# Vacancy-limited effective diffusivity of the dissociative mechanism

A foreign atom A that moves quickly as an interstitial and sits immobile on a lattice site becomes substitutional by taking up a vacancy. In a crystal without internal vacancy sources, any vacancies beyond those already present have to come from the surface. The derivation below shows that the substitutional concentration then obeys a diffusion equation with the constant coefficient

$$D_{\rm eff}=\frac{D_V\,C_V^{\rm eq}}{C_s^{\rm eq}+C_V^{\rm eq}} .$$

## Premises and conventions

The crystal occupies $x\ge 0$, with its free surface at $x=0$, and all quantities depend on $x$ and the time $t$. Concentrations count particles per volume. Fluxes are positive towards increasing $x$. The species are the interstitial $A_i$, the vacancy $V$ and the substitutional atom $A_s$, with concentrations $C_i$, $C_V$ and $C_s$. They take part in the reaction

$$A_i+V\rightleftharpoons A_s. \tag{1}$$

The premises are these.

1. The temperature is constant and uniform. All three species are dilute and are treated as neutral, so no electric drift enters.
2. $A_i$ and $V$ diffuse with constant diffusivities $D_i$ and $D_V$. $A_s$ is immobile.
3. Reaction (1) is fast enough to be in local equilibrium at every point.
4. Inside the crystal, reaction (1) is the sole process that creates or removes vacancies. Dislocations, voids, precipitates and self-interstitials are absent.
5. The surface keeps vacancies at their equilibrium concentration $C_V^{\rm eq}$, and an external source of A keeps interstitials there at their solubility $C_i^{\rm eq}$.
6. Interstitial supply is fast: $D_i\to\infty$ at fixed $C_i^{\rm eq}$ and fixed crystal depth. Hence $C_i=C_i^{\rm eq}$ throughout the crystal for $t>0$.
7. The crystal depth is large compared with $\sqrt{D_{\rm eff}t}$, and no particles pass through the far side.

The symbol $C_s^{\rm eq}$ denotes the substitutional solubility. It is the value of $C_s$ in equilibrium with both $C_i^{\rm eq}$ and $C_V^{\rm eq}$.

## Local equilibrium

For a dilute species $j$ the chemical potential is

$$\mu_j=g_j+k_BT\ln C_j ,$$

where $C_j$ is measured in a fixed reference concentration and $g_j$ depends on temperature but not on composition. Equilibrium of reaction (1) requires $\mu_i+\mu_V=\mu_s$. Inserting the three potentials and collecting the logarithms gives

$$\ln\frac{C_s}{C_iC_V}=\frac{g_i+g_V-g_s}{k_BT}.$$

The right-hand side is the same at every point, so the quotient $C_s/(C_iC_V)$ is a constant. Its value follows from the state in which all species have their equilibrium concentrations:

$$\frac{C_s}{C_iC_V}=\frac{C_s^{\rm eq}}{C_i^{\rm eq}C_V^{\rm eq}}. \tag{2}$$

With $C_i=C_i^{\rm eq}$ from premise 6, the interstitial concentration cancels and

$$C_V=\frac{C_V^{\rm eq}}{C_s^{\rm eq}}\,C_s. \tag{3}$$

The free vacancies and the substitutional atoms therefore have a fixed ratio. A region in which $C_s$ lies below its solubility is undersaturated with vacancies by the same factor.

## Balance equations

Let $R$ be the net number of forward reactions (1) per volume and time. Each forward reaction removes one interstitial and one vacancy and creates one substitutional atom. Fick's law for the two mobile species then gives

$$\frac{\partial C_i}{\partial t}=D_i\frac{\partial^2C_i}{\partial x^2}-R,\qquad
\frac{\partial C_V}{\partial t}=D_V\frac{\partial^2C_V}{\partial x^2}-R,\qquad
\frac{\partial C_s}{\partial t}=R. \tag{4}$$

Local equilibrium fixes the concentration quotient, but it does not make $R$ vanish. The rate $R$ takes whatever value keeps equation (2) satisfied while particles move. It is therefore eliminated rather than set to zero. Adding the second and third equations of (4) yields

$$\frac{\partial}{\partial t}\left(C_V+C_s\right)=D_V\frac{\partial^2C_V}{\partial x^2}. \tag{5}$$

The sum $C_V+C_s$ is the total concentration of vacancies, free or filled by an A atom. Reaction (1) moves a vacancy from one group to the other and leaves the sum unchanged. The sum changes at a given point through the transport of free vacancies.

## The effective diffusivity

Equation (3) expresses both sides of equation (5) through $C_s$:

$$\left(1+\frac{C_V^{\rm eq}}{C_s^{\rm eq}}\right)\frac{\partial C_s}{\partial t}
=D_V\frac{C_V^{\rm eq}}{C_s^{\rm eq}}\frac{\partial^2C_s}{\partial x^2}.$$

Multiplication by $C_s^{\rm eq}$ and division by $C_s^{\rm eq}+C_V^{\rm eq}$ give

$$\frac{\partial C_s}{\partial t}=D_{\rm eff}\frac{\partial^2C_s}{\partial x^2},\qquad
D_{\rm eff}=\frac{D_VC_V^{\rm eq}}{C_s^{\rm eq}+C_V^{\rm eq}}. \tag{6}$$

The coefficient contains equilibrium concentrations and not the local $C_s$, so it is constant in space and time. No linearisation was made: equation (6) holds for any $C_s$ compatible with the premises.

The free share of all vacancies is

$$f=\frac{C_V}{C_V+C_s}=\frac{C_V^{\rm eq}}{C_V^{\rm eq}+C_s^{\rm eq}}, \tag{7}$$

where the second equality follows from equation (3). Thus $D_{\rm eff}=fD_V$: a vacancy contributes to transport during the share $f$ of the population that is free. Two limits follow:

$$D_{\rm eff}\to\frac{D_VC_V^{\rm eq}}{C_s^{\rm eq}}\quad\text{for } \frac{C_V^{\rm eq}}{C_s^{\rm eq}}\to0,\qquad
D_{\rm eff}\to D_V\quad\text{for } \frac{C_s^{\rm eq}}{C_V^{\rm eq}}\to0.$$

In these limits the ratio of the two sides tends to one.

## Initial state and concentration profile

Let the crystal contain no A at first and hold vacancies at the uniform concentration $C_V^{\rm eq}$. At $t=0$ the source of A is applied. Under premise 6 the interstitials fill the crystal in a time that tends to zero, and the distance that vacancies travel in this time also tends to zero. Reaction (1) therefore converts the vacancies already present at each point, under the constraint

$$C_V+C_s=C_V^{\rm eq}.$$

Replacing $C_V$ by equation (3) gives the substitutional concentration just after the filling:

$$C_s(x,0^+)=\frac{C_V^{\rm eq}C_s^{\rm eq}}{C_s^{\rm eq}+C_V^{\rm eq}}=f\,C_s^{\rm eq}. \tag{8}$$

This plateau is the initial condition for equation (6). At the surface, premise 5 and equation (2) require $C_s(0,t)=C_s^{\rm eq}$.

Write $C_s=C_s^{\rm eq}[f+(1-f)\theta]$. The function $\theta$ obeys the same diffusion equation as $C_s$, starts from zero inside the crystal and equals one at the surface. With $z=x/(2\sqrt{D_{\rm eff}t})$, the trial form $\theta(z)$ turns the diffusion equation into

$$\theta''+2z\,\theta'=0 .$$

Its first integral is $\theta'=-a\,e^{-z^2}$. The conditions $\theta(0)=1$ and $\theta(\infty)=0$ require $a=2/\sqrt\pi$, because $\int_0^\infty e^{-z^2}dz=\sqrt\pi/2$. Hence $\theta=\operatorname{erfc}z$ and

$$C_s(x,t)=C_s^{\rm eq}\left[f+(1-f)\operatorname{erfc}\frac{x}{2\sqrt{D_{\rm eff}t}}\right]. \tag{9}$$

## Vacancies delivered by the surface

The inward vacancy flux at the surface follows from equations (3) and (9):

$$J_V(0,t)=-D_V\left.\frac{\partial C_V}{\partial x}\right|_{x=0}
=\frac{D_VC_V^{\rm eq}(1-f)}{\sqrt{\pi D_{\rm eff}t}}.$$

Its time integral is the number of vacancies delivered per area,

$$Q_V(t)=2D_VC_V^{\rm eq}(1-f)\sqrt{\frac{t}{\pi D_{\rm eff}}}.$$

Equation (6) gives $D_VC_V^{\rm eq}=D_{\rm eff}(C_s^{\rm eq}+C_V^{\rm eq})$, and equation (7) gives $(1-f)(C_s^{\rm eq}+C_V^{\rm eq})=C_s^{\rm eq}$. Therefore

$$Q_V(t)=2C_s^{\rm eq}\sqrt{\frac{D_{\rm eff}t}{\pi}}. \tag{10}$$

By equation (7), the share $1-f$ of these vacancies is filled with A atoms and the share $f$ remains free.

## The interstitial flux and the fast-supply premise

The A atoms themselves arrive as interstitials. Adding the first and third equations of (4), with $C_i$ constant in time, gives

$$\frac{\partial J_i}{\partial x}=-\frac{\partial C_s}{\partial t}=-D_{\rm eff}\frac{\partial^2C_s}{\partial x^2}.$$

Both $J_i$ and $\partial C_s/\partial x$ vanish deep in the crystal, so integration from there gives

$$J_i=-D_{\rm eff}\frac{\partial C_s}{\partial x}. \tag{11}$$

The flux of A thus has Fick's form in the substitutional gradient, although the carriers are interstitials. In the limit $D_i\to\infty$ this finite flux requires a vanishing gradient of $C_i$, in agreement with premise 6.

For large but finite $D_i$, the leading gradient follows from $J_i=-D_i\,\partial C_i/\partial x$ and equation (11). Integration from the surface inwards gives

$$C_i^{\rm eq}-C_i(x,t)=\frac{D_{\rm eff}}{D_i}\left[C_s^{\rm eq}-C_s(x,t)\right].$$

Deep in the crystal $C_s=fC_s^{\rm eq}$. The relative interstitial deficit there is, to leading order,

$$\varepsilon=\frac{D_{\rm eff}(1-f)C_s^{\rm eq}}{D_iC_i^{\rm eq}}
=\frac{D_VC_V^{\rm eq}}{D_iC_i^{\rm eq}}\left(\frac{C_s^{\rm eq}}{C_s^{\rm eq}+C_V^{\rm eq}}\right)^2. \tag{12}$$

The supply criterion thus compares the products $D_iC_i^{\rm eq}$ and $D_VC_V^{\rm eq}$, not the diffusivities alone.

## Slow mode at finite interstitial supply

The same number $\varepsilon$ gives the first change of the diffusivity near equilibrium. Drop premise 6 and set

$$C_i=C_i^{\rm eq}(1+u),\qquad C_V=C_V^{\rm eq}(1+w),$$

with small $u$ and $w$. To first order, equation (2) gives $C_s=C_s^{\rm eq}(1+u+w)$. The balances of A atoms and of vacancies become

$$\begin{aligned}
(C_i^{\rm eq}+C_s^{\rm eq})\frac{\partial u}{\partial t}+C_s^{\rm eq}\frac{\partial w}{\partial t}&=p_i\frac{\partial^2u}{\partial x^2},\\
C_s^{\rm eq}\frac{\partial u}{\partial t}+(C_V^{\rm eq}+C_s^{\rm eq})\frac{\partial w}{\partial t}&=p_V\frac{\partial^2w}{\partial x^2},
\end{aligned}$$

where $p_i=D_iC_i^{\rm eq}$ and $p_V=D_VC_V^{\rm eq}$. For a mode proportional to $\sin(qx)\,e^{-\lambda q^2t}$, the quantity $\lambda$ acts as its diffusivity. A nonzero amplitude requires $P(\lambda)=0$, with

$$P(\lambda)=\left[p_i-\lambda(C_i^{\rm eq}+C_s^{\rm eq})\right]\left[p_V-\lambda(C_V^{\rm eq}+C_s^{\rm eq})\right]-\lambda^2(C_s^{\rm eq})^2. \tag{13}$$

The coefficient of $\lambda^2$ in $P$ is $C_i^{\rm eq}C_V^{\rm eq}+C_s^{\rm eq}(C_i^{\rm eq}+C_V^{\rm eq})$, which is positive. Moreover $P(0)=p_ip_V>0$. At $\lambda=D_{\rm eff}$ the second bracket vanishes, so $P(D_{\rm eff})=-(D_{\rm eff}C_s^{\rm eq})^2<0$. One root therefore lies between zero and $D_{\rm eff}$, and the other lies above $D_{\rm eff}$. Finite interstitial supply makes the slow mode slower than equation (6) states.

To find the first correction, insert $\lambda=D_{\rm eff}(1-\delta)$. The second bracket in equation (13) becomes $p_V\delta$. With $\delta$ of first order in $p_V/p_i$, the first bracket is $p_i$ to leading order, and $P(\lambda)=0$ gives

$$p_ip_V\,\delta=D_{\rm eff}^2(C_s^{\rm eq})^2 .$$

Since $D_{\rm eff}=p_V/(C_s^{\rm eq}+C_V^{\rm eq})$,

$$\delta=\frac{p_V}{p_i}\left(\frac{C_s^{\rm eq}}{C_s^{\rm eq}+C_V^{\rm eq}}\right)^2=\varepsilon. \tag{14}$$

For $p_i\to\infty$ the slow root tends to $D_{\rm eff}$, which recovers equation (6) from the coupled equations.

$D_i$ is varied in the plot of the slow root of equation (13) and its first-order form $D_{\rm eff}(1-\varepsilon)$, with the assumed values $D_V=$ 10⁻⁵ cm²/s, $C_V^{\rm eq}=$ 4 × 10¹⁴ cm⁻³, $C_s^{\rm eq}=$ 10¹⁶ cm⁻³ and $C_i^{\rm eq}=$ 2 × 10¹⁵ cm⁻³ held fixed. The slow root rises towards $D_{\rm eff}$ from below as the interstitial supply becomes faster. The first-order form merges with it at large $D_i$ but falls clearly below it at small $D_i$.

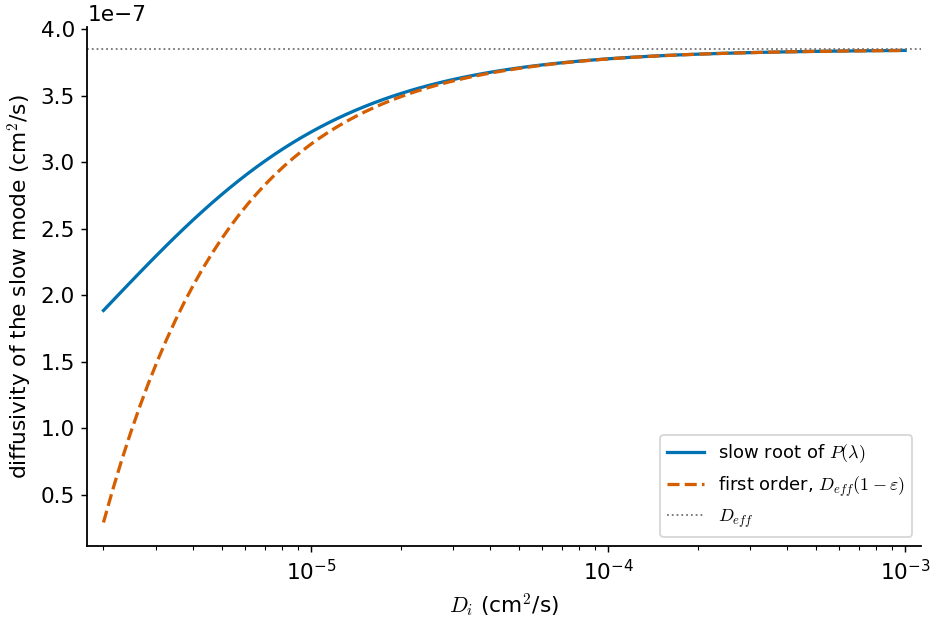

## Numerical illustration: a model of copper in dislocation-free germanium

Copper is the species A, and the crystal is a thick, dislocation-free germanium block at 800 °C. The following parameters are assumed for this model, so the results belong to the model and are not measured properties of the material.

| Quantity | Assumed value |
|---|---|
| $D_V$ | 10⁻⁵ cm²/s |
| $C_V^{\rm eq}$ | 4 × 10¹⁴ cm⁻³ |
| $C_s^{\rm eq}$ | 10¹⁶ cm⁻³ |
| $D_i$ | 10⁻⁴ cm²/s |
| $C_i^{\rm eq}$ | 2 × 10¹⁵ cm⁻³ |

The free share of the vacancies from equation (7) is $f=$ 0.0385. Equation (6) then gives

$D_{\rm eff}=$ 3.85 × 10⁻⁷ cm²/s.

The supply criterion (12) yields $\varepsilon=$ 0.0185. The slow root of equation (13), computed without an expansion, is 3.78 × 10⁻⁷ cm²/s, and the fast root is larger by a factor of 226. The profile below uses the fast-supply limit of premise 6.

After the initial filling, equation (8) gives a substitutional plateau of 3.85 × 10¹⁴ cm⁻³. For an anneal of 900 s and a depth of 0.02 cm, the argument of the complementary error function is $z=$ 0.537. Equation (9) gives

$C_s=$ 4.68 × 10¹⁵ cm⁻³,

which is 46.8 % of the substitutional solubility. During the same anneal, the surface delivers $Q_V=$ 2.10 × 10¹⁴ vacancies per cm² according to equation (10). Of these, 96.2 % are filled with copper and the remainder are free.